# Appendix: Limits and scaling of the leading structural pole

## Premises and the asymptotic form

Consider a homogeneous, isotropic solid of two components with number densities $\rho_1,\rho_2$. The total correlation functions are $h_{ij}(r)=g_{ij}(r)-1$, and the transform is $h_{ij}(Q)=\int h_{ij}(r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r$. The Ornstein–Zernike relation

$$h_{ij}(Q)=c_{ij}(Q)+\sum_k \rho_k\,c_{ik}(Q)\,h_{kj}(Q)$$

defines the direct correlation functions $c_{ij}$, so thermal equilibrium is not required. Its solution is $h_{ij}=N_{ij}/D$ with

$$D=(1-\rho_1c_{11})(1-\rho_2c_{22})-\rho_1\rho_2c_{12}^2,$$

$$N_{11}=c_{11}-\rho_2\Delta,\quad N_{22}=c_{22}-\rho_1\Delta,\quad N_{12}=c_{12},\quad \Delta=c_{11}c_{22}-c_{12}^2 .$$

Short range means here that every $c_{ij}(Q)$ is analytic for $|\mathrm{Im}\,Q|\le\kappa$. Let $D$ have no real zero and, for $0<\mathrm{Im}\,Q\le\kappa$, just the two simple zeros $\pm a_1+ia_0$, with $a_1>0$ and $a_0<\kappa$. Let $Qh_{ij}$ vanish at large $|\mathrm{Re}\,Q|$ in this strip and be integrable on its upper edge. The inverse transform is

$$r\,h_{ij}(r)=\frac{1}{4\pi^2 i}\int_{-\infty}^{\infty}Q\,h_{ij}(Q)\,e^{iQr}\,dQ .$$

Raising the contour to $\mathrm{Im}\,Q=\kappa$ collects two residues and leaves a remainder of order $e^{-\kappa r}$. Because $h_{ij}(-Q^*)=h_{ij}(Q)^*$, the two contributions are complex conjugates. With $Q_p=a_1+ia_0$,

$$r\,h_{ij}(r)\to 2A_{ij}e^{-a_0r}\cos(a_1r-\theta_{ij}),\qquad A_{ij}e^{-i\theta_{ij}}=\frac{Q_pN_{ij}(Q_p)}{2\pi D'(Q_p)} .$$

The determinant is shared, so $a_0$ and $a_1$ are common to all partials whose numerator does not vanish at $Q_p$. The identity $N_{11}N_{22}-N_{12}^2=D\Delta$ gives, at the zero of $D$,

$$A_{12}^2=A_{11}A_{22},\qquad 2\theta_{12}=\theta_{11}+\theta_{22}\pmod{2\pi}.$$

## Dimensional analysis

The pole coordinates are inverse lengths, $A_{ij}$ is a length and $h_{ij}(Q)$ is a volume. At given $Q/a_1$, the pole term in $\rho h_{ij}(Q)$ therefore depends on $\varepsilon=a_0/a_1$, on the phase, and on the strength $\rho A_{ij}/(a_0a_1)$. A cut-off of the data at $r=L$ adds the group $\Lambda=a_0L$.

Under a uniform dilation of all distances by $\ell$, the poles scale as $\ell^{-1}$, $A_{ij}$ as $\ell$ and $\rho$ as $\ell^{-3}$. The three groups $\varepsilon$, $\theta_{ij}$ and $\rho A_{ij}/(a_0a_1)$ are unchanged, and $a_1\propto\rho^{1/3}$. This power law has the uniform dilation as its premise; a change of composition or local order can alter the groups themselves.

## Approach of the pole to the real axis

Let $D$ have a minimum on the real axis at $Q_m>0$. With $q=Q-Q_m$,

$$D=D_0+\tfrac12D_2q^2+\tfrac16D_3q^3+\dots,\qquad D_2>0,$$

and let $D_0\to0^+$ with the other coefficients fixed. Put $b=\sqrt{2D_0/D_2}$. Balancing successive powers of $b$ gives

$$a_0=b+O(b^3),\qquad a_1=Q_m+\frac{D_3}{6D_2}b^2+O(b^4).$$

For $N_{ij}(Q_m)>0$, write $\theta_{ij}=\pi/2-\delta_{ij}$. Expansion of the residue gives

$$\delta_{ij}=b\left[\frac1{Q_m}+\frac{N_{ij}'}{N_{ij}}-\frac{D_3}{3D_2}\right]_{Q_m}+O(b^2).$$

Thus the phase tends to $\pi/2$ as the pole nears the axis. If $N_{ij}(Q_m)<0$, the same formulas describe $-h_{ij}$, and the peak becomes a dip.

The maximum of $N_{ij}/D$ lies at $Q_m+b^2N_{ij}'/(2N_{ij})$ to order $b^2$. Partials with different $N_{ij}'/N_{ij}$ thus differ in peak position at second order, although their pole is common. The height is $N_{ij}/D_0$ to leading order. Reducing $D_0$ by a factor of four halves $a_0$, doubles $A_{ij}$ and quadruples the height.

## Damping: small and large $\varepsilon$

From here on, peak shapes refer to the contribution of the pole pair, continued to all $r>0$. Full width at half maximum (FWHM) is measured from zero. For $\theta=\pi/2$, the transform of $r\,h=2Ae^{-a_0r}\sin a_1r$ is

$$h(Q)=\frac{16\pi A a_0a_1}{(Q^2-a_1^2+a_0^2)^2+4a_0^2a_1^2}.$$

For $\varepsilon<1$ the maximum has height $4\pi A/(a_0a_1)$ and lies at

$$Q_{\max}=\sqrt{a_1^2-a_0^2}=a_1\left(1-\tfrac12\varepsilon^2+\dots\right).$$

The half-height condition gives

$$W=a_1\left[\sqrt{1+2\varepsilon-\varepsilon^2}-\sqrt{1-2\varepsilon-\varepsilon^2}\right]=2a_0(1+\varepsilon^2+\dots).$$

The leading shape near $a_1$ is a Lorentzian of FWHM $2a_0$.

There are two crossovers:

- At $\varepsilon=\sqrt2-1$, the value at $Q=0$ reaches half the maximum. Above this ratio the peak has no half-height point on its low side.
- At $\varepsilon=1$, the maximum reaches $Q=0$ and stays there for larger $\varepsilon$.

For $\varepsilon\ge1$ the half-height point $Q_h$ on the positive axis follows from

$$Q_h^2=a_1^2-a_0^2+\sqrt{2(a_0^4+a_1^4)} .$$

When $\varepsilon\gg1$ this becomes $Q_h^2=(\sqrt2-1)a_0^2+a_1^2+\dots$. The width is then set by $a_0$, and $a_1$ enters as a correction of order $\varepsilon^{-2}$.

## Phase: peak, mixed shape and dip

Let $a_1\to\infty$ at fixed $a_0$ and fixed $x=(Q-a_1)/a_0$. The terms of $Q\,h(Q)$ with poles at $-a_1\pm ia_0$ then drop out, and

$$Q\,h(Q)=\frac{4\pi A}{a_0}\,\frac{\cos\delta+x\sin\delta}{1+x^2}.$$

With $x=\tan u$, the last fraction is $\tfrac12[\cos\delta+\cos(2u-\delta)]$. For $|\delta|<\pi$ its maximum is $\cos^2(\delta/2)$, and

$$Q_{\max}=a_1+a_0\tan\frac\delta2,\qquad W=2a_0\sqrt{\frac{1+\sin^2(\delta/2)}{1-\sin^2(\delta/2)}} .$$

For small $\delta$, the shift is $a_0\delta/2$ and $W=2a_0(1+\delta^2/4+\dots)$. A FWHM of $2a_0$ centred at $a_1$ thus requires $\delta=0$ in this limit.

The minimum of the fraction is $-\sin^2(\delta/2)$. Peak and dip have equal magnitude at $|\delta|=\pi/2$, which is the crossover. There the peak is displaced by $a_0$ and its width is $2\sqrt3\,a_0$. With $\eta=\pi-|\delta|\to0$, the maximum fades as $\eta^2/4$ and

$$W=\frac{4\sqrt2\,a_0}{\eta}\left(1-\frac{\eta^2}{48}+\dots\right).$$

## Distance: competition with the next pole

Widen the strip until it includes a second pair, with decay constant $a_0'>a_0$ and amplitude $A_{ij}'>A_{ij}$. The two envelopes are equal at

$$r_\times=\frac{\ln(A_{ij}'/A_{ij})}{a_0'-a_0}.$$

For $r-r_\times\gg1/(a_0'-a_0)$ the second pair is a correction of relative envelope $e^{-(a_0'-a_0)(r-r_\times)}$. For $r<r_\times$ it has the larger envelope, and the first pair has relative envelope $e^{-(a_0'-a_0)(r_\times-r)}$. At fixed amplitude ratio, $r_\times$ diverges as $(a_0'-a_0)^{-1}$ when the decay constants approach each other.

## Cut-off: resolution and intrinsic width

Let the data end at $r=L$. For $\delta=0$, in the limit $a_1\to\infty$ at fixed $a_0$, $L$ and $Q-a_1$, the line shape is

$$\int_0^L e^{-a_0r}\cos[(Q-a_1)r]\,dr .$$

For $\Lambda\gg1$, linearising the half-height condition in $e^{-\Lambda}$ gives

$$W_L=2a_0\left[1+e^{-\Lambda}(1-\cos\Lambda+\sin\Lambda)+\dots\right].$$

For $\Lambda\ll1$, let $x_s$ be the root of $\sin x_s=x_s/2$ between 1 and 3, which is 1.895. Linearising in $\Lambda$ gives

$$W_L=\frac2L\left[x_s+k_s\Lambda+\dots\right],\qquad k_s=\frac{x_s}{\tfrac12-\cos x_s}\left[\frac{1-\cos x_s}{x_s^2}-\frac14\right],$$

with $k_s=$ 0.271. The leading widths of the two regimes are equal at the crossover $\Lambda=x_s$. Well below this crossover the width measures the cut-off, and well above it the pole.

At the crossover $\Lambda=x_s$ the full width exceeds the common value of the two leading forms by a factor of 1.38, and it approaches one of them on either side. The plot shows $W_L/(2a_0)$ against $\Lambda$, from the half-height condition of the integral above, for $\delta=0$ and $a_1\to\infty$.

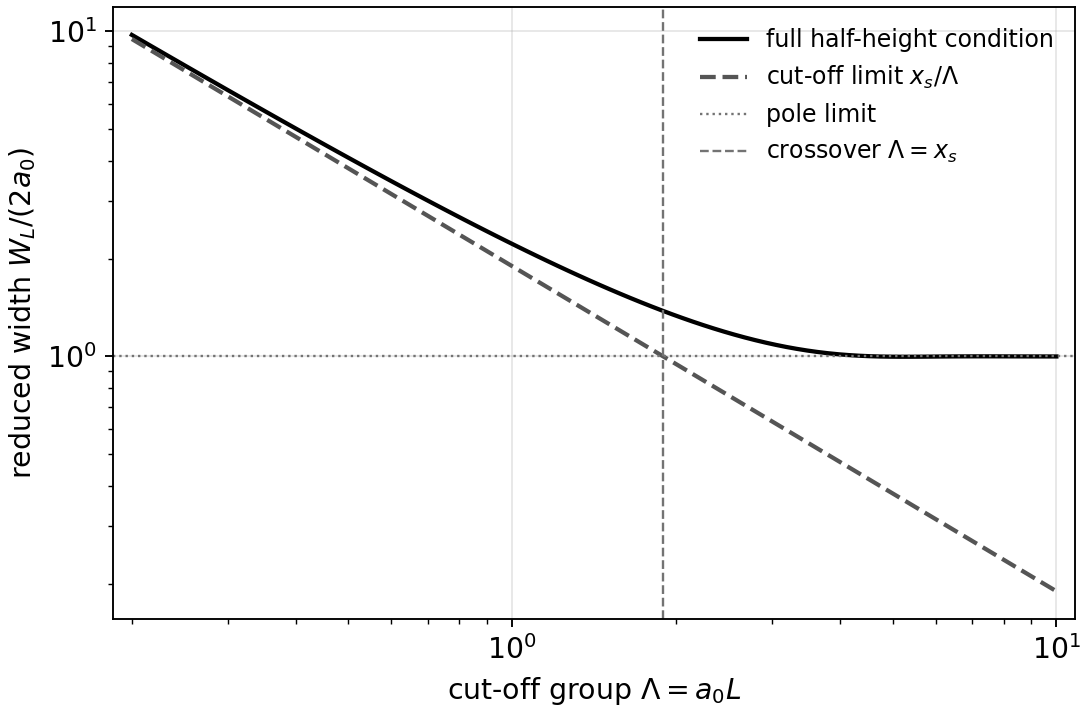

## Contrast between the components

Let the scattered signal be $\sum_{ij}w_iw_j\rho_i\rho_jh_{ij}$ with positive weights $w_i$. In the limit $D_0\to0$, let $N_{11},N_{22}>0$ and let $\sigma=\pm1$ be the sign of $N_{12}(Q_m)$. The pole amplitude in the signal is

$$w_1^2\rho_1^2A_{11}(1+\sigma\chi)^2,\qquad \chi=\frac{w_2\rho_2}{w_1\rho_1}\sqrt{\frac{A_{22}}{A_{11}}} .$$

For small $\chi$ the last factor is $1+2\sigma\chi+\dots$, so component 1 dominates. For large $\chi$ it is $\chi^2(1+2\sigma/\chi+\dots)$, so component 2 dominates. The crossover is $\chi=1$. If $\sigma=-1$, the leading amplitude vanishes there, although each partial retains the pole.

## Numbers for a model amorphous metal film

The worked system is a model barrier film for chip wiring: a binary metallic glass of metals M1 and M2, treated as homogeneous and isotropic. All its parameters are assumed:

- The leading pole has $a_1=$ 16 nm⁻¹ and $a_0=$ 2 nm⁻¹.
- The amplitudes are $A_{11}=$ 0.04 nm and $A_{22}=$ 0.09 nm.
- Both components have number density 30 nm⁻³ and equal weights.
- The phases are $\theta_{11}=\theta_{22}=\pi/2$, and $\sigma=-1$.
- The next pair has $a_0'=$ 4 nm⁻¹ and amplitude $A_{12}'=$ 0.3 nm.
- The data end at $L=$ 2 nm.

| Quantity | Value |
|---|---|
| Damping ratio $\varepsilon$ | 0.125 |
| Decay length $1/a_0$ | 0.500 nm |
| Oscillation period $2\pi/a_1$ | 0.393 nm |
| Cross amplitude $A_{12}$ | 0.0600 nm |
| Peak position $\sqrt{a_1^2-a_0^2}$ | 15.87 nm⁻¹ |
| Lorentzian width $2a_0$ | 4.00 nm⁻¹ |
| FWHM $W$ of the pole pair | 4.065 nm⁻¹ |
| Peak height $\rho_1h_{11}$ | 0.471 |
| Peak height $\rho_2h_{22}$ | 1.06 |
| Envelope crossover $r_\times$ for the 1–2 partial | 0.805 nm |
| Relative envelope of the next pair at $L$ | 0.0916 |
| Cut-off group $\Lambda$ | 4.00 |
| Width $W_L$, leading correction included | 4.066 nm⁻¹ |
| Contrast parameter $\chi$ | 1.50 |
| Signal amplitude relative to M1 alone, $(1-\chi)^2$ | 0.250 |

The model lies below both damping crossovers and above the cut-off crossover. Its M1–M2 partial has a dip where the like partials have peaks, and this reduces the pole amplitude in the total signal below that of M1 alone.

If the phase offset is instead assumed to be $\delta=$ 0.4 rad, the single-pole formulas shift the maximum of $Qh$ by 0.405 nm⁻¹ and multiply the width $2a_0$ by 1.040. The pole itself has not moved. Reading $a_1$ from this maximum and $a_0$ from half this width would therefore give wrong values.